\section*{Premises and conventions}

I want the width of the SASE spectrum at a distance $z$ from the undulator entrance, while the radiation still grows exponentially. The width $\sigma_\omega$ is the rms width, in angular frequency, of the power spectrum averaged over shot noise. My premises are these.

\begin{enumerate}
\item The model is one-dimensional: beam and radiation are uniform across the transverse plane, and the beam is long and uniform in time.
\item The undulator is planar, with period $\lambda_u$, wavenumber $k_u=2\pi/\lambda_u$ and deflection parameter $K$. All motion is averaged over one period.
\item All electrons enter with the same energy $\gamma_r mc^2$, at independent random times. No radiation enters with them.
\item The radiation envelope varies slowly, space charge is left out, and products of small perturbations are dropped.
\item The Pierce parameter $\rho$, defined below, is small. I take the limit $\rho\to0$ at fixed scaled distance and fixed scaled detuning, and then the leading term for large scaled distance.
\end{enumerate}

\section*{Phase, energy and field}

For an electron of energy $\gamma mc^2$ the period-averaged longitudinal speed $\bar v$ obeys, to leading order in $1/\gamma^2$,
\begin{equation}
\frac{1}{\bar v}=\frac1c\left[1+\frac{1+K^2/2}{2\gamma^2}\right].
\end{equation}
Let $t_j(z)$ be the time at which electron $j$ passes $z$. With the resonant frequency $\omega_r=ck_r$ I define its phase as
\begin{equation}
\theta_j(z)=(k_u+k_r)z-\omega_r t_j(z).
\end{equation}
Differentiation with $dt_j/dz=1/\bar v_j$ gives
\begin{equation}
\frac{d\theta_j}{dz}=k_u-k_r\frac{1+K^2/2}{2\gamma_j^2}.
\end{equation}
Resonance means that this vanishes at $\gamma_j=\gamma_r$, which fixes $k_r=2\gamma_r^2k_u/(1+K^2/2)$. I insert this and write $\gamma_j=\gamma_r(1+\eta_j)$. To first order in $\eta_j$,
\begin{equation}
\frac{d\theta_j}{dz}=k_u\left[1-\frac{1}{(1+\eta_j)^2}\right]=2k_u\eta_j .
\label{eq:phase}
\end{equation}

The radiation field is $E\,e^{i(k_rz-\omega_rt)}$ plus its complex conjugate, up to a constant phase. Its work on the wiggling electrons and their emission into it are described by two positive coupling constants $\chi_1$ and $\chi_2$:
\begin{align}
\frac{d\eta_j}{dz}&=\chi_1\left(E\,e^{i\theta_j}+E^*e^{-i\theta_j}\right),
\label{eq:energy}\\
\left(\frac{\partial}{\partial z}+\frac1c\frac{\partial}{\partial t}\right)E&=-\chi_2\,e^{-i\theta}n_1 .
\label{eq:field}
\end{align}
Here $n_1$ is the relative density perturbation in phase. With $N$ electrons per radian of phase on average,
\begin{equation}
n_1(\theta,z)=\frac1N\sum_j\delta\big(\theta-\theta_j(z)\big)-1 ,
\end{equation}
and in \eqref{eq:field} I keep the part of $n_1$ that oscillates near $e^{i\theta}$, because the envelope is slow. The relative minus sign between the two couplings expresses energy conservation: where the field does positive work on the bunched electrons, its own intensity falls.

I now use $(z,\theta)$ as coordinates, with $\theta=(k_u+k_r)z-\omega_rt$. The chain rule turns $\partial_z$ at fixed $t$ into $\partial_z+(k_u+k_r)\partial_\theta$, and $\partial_t$ into $-\omega_r\partial_\theta$. The two terms in $k_r$ cancel, so that
\begin{equation}
\left(\frac{\partial}{\partial z}+k_u\frac{\partial}{\partial\theta}\right)E=-\chi_2\,e^{-i\theta}n_1 .
\label{eq:fieldtheta}
\end{equation}

\section*{Linear equations at one frequency}

Let $\omega=\nu\omega_r$ and $\Delta\nu=\nu-1$. I expand
\begin{equation}
E=\int d\nu\,E_\nu(z)e^{i\Delta\nu\,\theta},\qquad
n_1=\int d\nu\,b_\nu(z)e^{i\nu\theta}.
\end{equation}
A component $E_\nu$ multiplies $e^{i\Delta\nu\theta}e^{-i\omega_rt}$, whose time dependence is $e^{-i\nu\omega_rt}$. It therefore has frequency $\omega$, as intended. Near $\nu=1$ the Fourier inversion of $n_1$ gives
\begin{equation}
b_\nu=\frac{1}{2\pi N}\sum_je^{-i\nu\theta_j},
\qquad
p_\nu=\frac{1}{2\pi N}\sum_j\eta_je^{-i\nu\theta_j},
\end{equation}
where the second sum defines the energy modulation $p_\nu$.

Differentiating $b_\nu$ with \eqref{eq:phase} gives $db_\nu/dz=-2ik_u\nu\,p_\nu$. Differentiating $p_\nu$ produces two terms. The one from $d\theta_j/dz$ is quadratic in $\eta_j$ and is dropped. The one from \eqref{eq:energy} contains
\begin{equation}
\frac{1}{2\pi N}\sum_je^{-i(\nu-\nu')\theta_j}=\delta(\nu-\nu')+b_{\nu-\nu'} .
\end{equation}
The delta function comes from the uniform beam. The remainder is multiplied by the field and is thus a product of two perturbations, which is dropped too. The conjugate field drives components near $\nu=-1$ and does not enter here. Together with \eqref{eq:fieldtheta} I have
\begin{equation}
\frac{db_\nu}{dz}=-2ik_u\nu\,p_\nu,\qquad
\frac{dp_\nu}{dz}=\chi_1E_\nu,\qquad
\frac{dE_\nu}{dz}+ik_u\Delta\nu\,E_\nu=-\chi_2b_\nu .
\label{eq:linear}
\end{equation}

The scaled quantities are
\begin{equation}
\rho^3=\frac{\chi_1\chi_2}{4k_u^2},\quad
\tau=2k_u\rho z,\quad
\delta=\frac{\Delta\nu}{2\rho},\quad
a=\frac{\chi_1E_\nu}{2k_u\rho^2},\quad
P=\frac{p_\nu}{\rho}.
\label{eq:scaled}
\end{equation}
I write $b$ for $b_\nu$. Division of \eqref{eq:linear} by $2k_u\rho$ leaves the factor $\nu=1+2\rho\delta$ in the first equation, and this tends to 1 in the limit of premise 5. The field equation acquires the coefficient $\chi_1\chi_2/(4k_u^2\rho^3)$ in front of $b$, which is 1 by the definition of $\rho$. Hence
\begin{equation}
\frac{db}{d\tau}=-iP,\qquad \frac{dP}{d\tau}=a,\qquad
\frac{da}{d\tau}=-i\delta a-b .
\label{eq:system}
\end{equation}

\section*{Modes and their start from shot noise}

I try solutions proportional to $e^{-i\mu\tau}$. The first two equations of \eqref{eq:system} give $P=\mu b$ and $a=-i\mu P=-i\mu^2b$. The third becomes $-i(\mu-\delta)a=-b$, that is,
\begin{equation}
\mu^2(\mu-\delta)=1 .
\label{eq:cubic}
\end{equation}
A root with $\operatorname{Im}\mu>0$ grows.

At the entrance $a=P=0$ and $b=b_0$. With amplitudes $c_j$ of the three modes in $b$, these conditions read
\begin{equation}
\sum_jc_j=b_0,\qquad \sum_j\mu_jc_j=0,\qquad \sum_j\mu_j^2c_j=0 .
\end{equation}
It follows that $\sum_jc_jq(\mu_j)=q(0)b_0$ for any quadratic polynomial $q$. For distinct roots I choose $q(\mu)=(\mu-\mu_k)(\mu-\mu_l)$, which removes two of the modes:
\begin{equation}
c_j=\frac{\mu_k\mu_l\,b_0}{(\mu_j-\mu_k)(\mu_j-\mu_l)} .
\end{equation}
The cubic $\mu^3-\delta\mu^2-1$ has root product 1, so $\mu_k\mu_l=1/\mu_j$. The denominator is the derivative of the cubic at $\mu_j$, namely $3\mu_j^2-2\delta\mu_j$. With $a=-i\mu^2b$ for each mode,
\begin{equation}
c_j=\frac{b_0}{\mu_j^2(3\mu_j-2\delta)},\qquad
a(\tau)=-ib_0\sum_{j=1}^{3}\frac{e^{-i\mu_j\tau}}{3\mu_j-2\delta}.
\label{eq:sum}
\end{equation}

The noise $b_0$ has a flat spectrum. Independent uniform arrival phases give $\langle n_1(\theta)n_1(\theta')\rangle=\delta(\theta-\theta')/N$ at $z=0$, and the Fourier transform of this is
\begin{equation}
\langle b_\nu b_{\nu'}^*\rangle=\frac{\delta(\nu-\nu')}{2\pi N}.
\label{eq:noise}
\end{equation}
No frequency is preferred at the start. The shape of the averaged power spectrum is therefore that of $|a/b_0|^2$.

\section*{Where the growth is largest}

I write the growing root in polar form, $\mu=re^{i\phi}$ with $0<\phi<\pi$. Equation \eqref{eq:cubic} says $\delta=\mu-\mu^{-2}$, and $\delta$ is real. The imaginary part of the right-hand side must vanish:
\begin{equation}
r\sin\phi+\frac{\sin2\phi}{r^2}=0
\quad\Longrightarrow\quad r^3=-2\cos\phi .
\end{equation}
Since $r>0$, the angle lies between $\pi/2$ and $\pi$. The real part and the growth rate $\Gamma=\operatorname{Im}\mu$ are
\begin{equation}
\delta=r\cos\phi-\frac{\cos2\phi}{r^2},\qquad
\Gamma=(-2\cos\phi)^{1/3}\sin\phi .
\label{eq:param}
\end{equation}
As $\phi$ runs from $\pi/2$ to $\pi$, $\delta$ runs from $+\infty$ to $-\delta_c$ with $\delta_c=\tfrac32\,2^{1/3}$. A real cubic has at most one root in the upper half-plane, so one value of $\delta$ cannot belong to two angles. The continuous map from $\phi$ to $\delta$ is thus monotonic, and each $\delta>-\delta_c$ has one growing mode.

The maximum follows from
\begin{equation}
\frac{d\ln\Gamma}{d\phi}=-\frac13\tan\phi+\cot\phi=0
\quad\Longrightarrow\quad \tan^2\phi=3 .
\end{equation}
In the allowed interval this has the single solution $\phi=2\pi/3$. There $r=1$, $\delta=0$ and $\Gamma=\sqrt3/2$. Since $\Gamma$ tends to zero at both ends of the interval, this is the global maximum. The growth is strongest at the resonant frequency.

\section*{Curvature of the growth rate}

Let $\mu_0=e^{2\pi i/3}$, which satisfies $\mu_0^3=1$. I insert $\mu=\mu_0+\mu_1\delta+\mu_2\delta^2+\dots$ into $\mu^3-\delta\mu^2-1=0$ and collect powers of $\delta$. The first order gives
\begin{equation}
3\mu_0^2\mu_1-\mu_0^2=0
\quad\Longrightarrow\quad \mu_1=\frac13 .
\end{equation}
The second order gives
\begin{equation}
3\mu_0^2\mu_2+3\mu_0\mu_1^2-2\mu_0\mu_1=0
\quad\Longrightarrow\quad \mu_2=\frac{1}{9\mu_0}.
\end{equation}
The linear coefficient is real: it shifts the phase of the mode and leaves its growth unchanged. For the quadratic one, $\operatorname{Im}(1/\mu_0)=-\sqrt3/2$. Hence
\begin{equation}
\Gamma(\delta)=\frac{\sqrt3}{2}\left(1-\frac{\delta^2}{9}\right)+O(\delta^3).
\label{eq:gamma}
\end{equation}

\section*{From growth rate to rms width}

I take the moments of the spectrum over the fixed band $|\delta|\le3/2$. It lies inside $|\delta|<\delta_c$, so the three roots are distinct throughout and every coefficient in \eqref{eq:sum} is bounded. The growing mode alone contributes
\begin{equation}
S(\delta,\tau)=\frac{e^{2\Gamma(\delta)\tau}}{|3\mu-2\delta|^2}.
\label{eq:spectrum}
\end{equation}
The other two modes have imaginary parts $0$ and $-\Gamma$. Relative to the peak factor $e^{\sqrt3\tau}$, all terms that contain them are at most a constant times $e^{-\sqrt3\tau/2}$, and they drop out for large $\tau$ even after multiplication by any power of $\tau$.

I now set $\delta=s/\sqrt\tau$. By \eqref{eq:gamma}, at fixed $s$,
\begin{equation}
2\tau\left[\Gamma\!\left(\frac{s}{\sqrt\tau}\right)-\frac{\sqrt3}{2}\right]
\longrightarrow-\frac{\sqrt3}{9}s^2 ,
\end{equation}
while the denominator in \eqref{eq:spectrum} tends to its value at resonance, $|3\mu_0|^2=9$. On the closed band $\Gamma$ has a single maximum with nonzero curvature, so $\sqrt3/2-\Gamma\ge\kappa\delta^2$ for some $\kappa>0$. The integrands of the moments are then bounded by a constant times $(1+s^2)e^{-2\kappa s^2}$, and dominated convergence lets me take the limit under the integral. The limiting spectrum is a Gaussian in $s$ with mean zero. Comparing $\sqrt3s^2/9$ with $s^2/(2\sigma_s^2)$, I read off
\begin{equation}
\sigma_s^2=\frac{9}{2\sqrt3}=\frac{3\sqrt3}{2},
\qquad
\sigma_\delta^2=\frac{3\sqrt3}{2\tau}.
\label{eq:sigmadelta}
\end{equation}

It remains to undo the scaling. From \eqref{eq:scaled}, $\Delta\nu=2\rho\delta$ and $\tau=2k_u\rho z$, so
\begin{equation}
\left(\frac{\sigma_\omega}{\omega_r}\right)^2
=4\rho^2\,\frac{3\sqrt3}{2\,(2k_u\rho z)}
=\frac{3\sqrt3\,\rho}{k_uz},
\end{equation}
and finally
\begin{equation}
\boxed{\;\frac{\sigma_\omega}{\omega_r}=\sqrt{\frac{3\sqrt3\,\rho}{k_uz}}\;}
\label{eq:result}
\end{equation}
to leading order for large $\tau$, within the linear regime.

The power at resonance grows as $e^{\sqrt3\tau}=e^{z/L_G}$ with gain length $L_G=1/(2\sqrt3\,k_u\rho)$. Eliminating $k_u$ gives the equivalent form
\begin{equation}
\frac{\sigma_\omega}{\omega_r}=3\sqrt2\,\rho\,\sqrt{\frac{L_G}{z}} .
\label{eq:gainform}
\end{equation}
The narrowing has a simple origin. Once the growing mode dominates, each further gain length multiplies the spectrum by the same frequency-dependent factor, peaked at resonance. The logarithms of these factors add, so to leading order for large $\tau$ the curvature of the logarithmic spectrum at the peak grows in proportion to $z$ and the width falls as $z^{-1/2}$. Doubling the length at fixed $\rho$ and $\lambda_u$ reduces the width by $\sqrt2$.

\section*{A short EUV section before saturation}

I take a model source with an undulator section of 5 m, tuned to a resonant wavelength $\lambda_r$ of 13.5 nm. I assume an undulator period of 20 mm, a Pierce parameter $\rho$ of 0.002 and a peak current $I$ of 1000 A. The results below belong to this model.

The gain length is 0.459 m, so the section spans 10.9 gain lengths, and $\tau$ is 6.28. Equation \eqref{eq:result} gives a relative rms bandwidth of 0.00257. Since $\lambda\propto1/\omega$, the relative width in wavelength is the same to first order, which corresponds to an rms width of 0.0347 nm.

As a check on the expansion, I integrate the growing-mode spectrum \eqref{eq:spectrum} numerically over $|\delta|\le3/2$, with the growth rate taken from \eqref{eq:param} instead of its quadratic form. Its rms width about its mean is 0.00244 in relative frequency. The difference from the value above comes from the finite $\tau$ and the finite band.

The scaled detuning $\delta$ is varied over this band in the plot, which compares the growing-mode spectrum \eqref{eq:spectrum} with the Gaussian of variance \eqref{eq:sigmadelta} at the fixed exit value $\tau=$ 6.28, each divided by its value at $\delta=0$. The growing-mode spectrum peaks slightly below resonance and is not symmetric, but the Gaussian follows its overall shape and width closely.

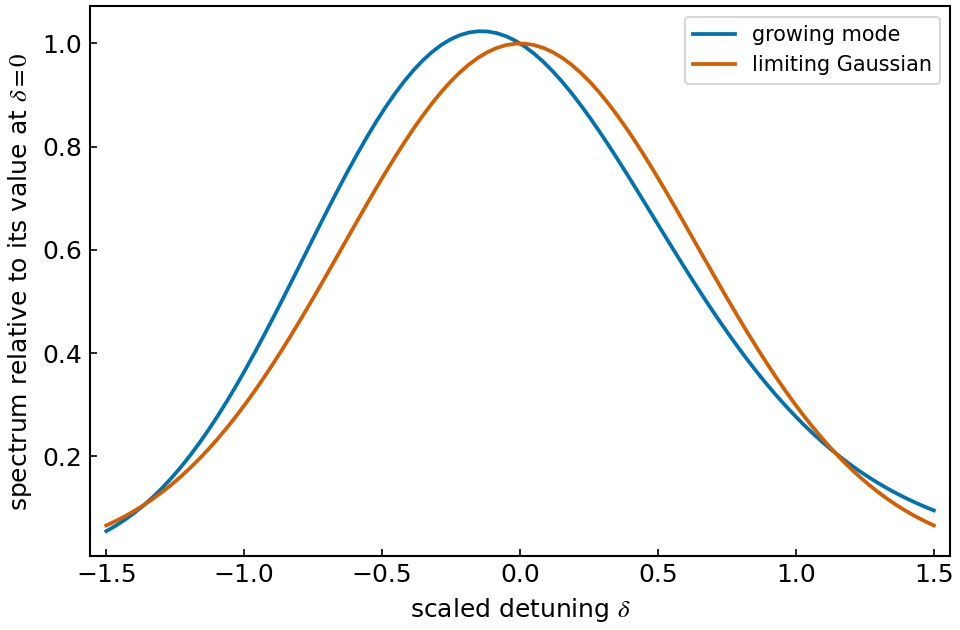

I also have to confirm that the section ends before saturation. The current supplies $N=I\lambda_r/(2\pi ec)$ electrons per radian, where $e$ is the elementary charge; here this is 4.47 × 10⁴. By \eqref{eq:sum}, the growing mode multiplies $|b_0|^2$ at resonance by $e^{\sqrt3\tau}/9$. With the noise \eqref{eq:noise} and the Gaussian spectrum of width $\sigma_\omega/\omega_r$, the mean square of the local bunching $B$ is
\begin{equation}
\langle|B|^2\rangle=\frac{1}{2\pi N}\,\frac{e^{\sqrt3\tau}}{9}\,
\sqrt{2\pi}\,\frac{\sigma_\omega}{\omega_r}.
\end{equation}
Its square root at the exit is 0.0117, below one twentieth. At resonance $|P|=|\mu_0b|=|b|$, so the scaled energy modulation is equally small. The products dropped in the linear equations carry one further factor of this size, and the section ends in the linear regime that \eqref{eq:result} requires.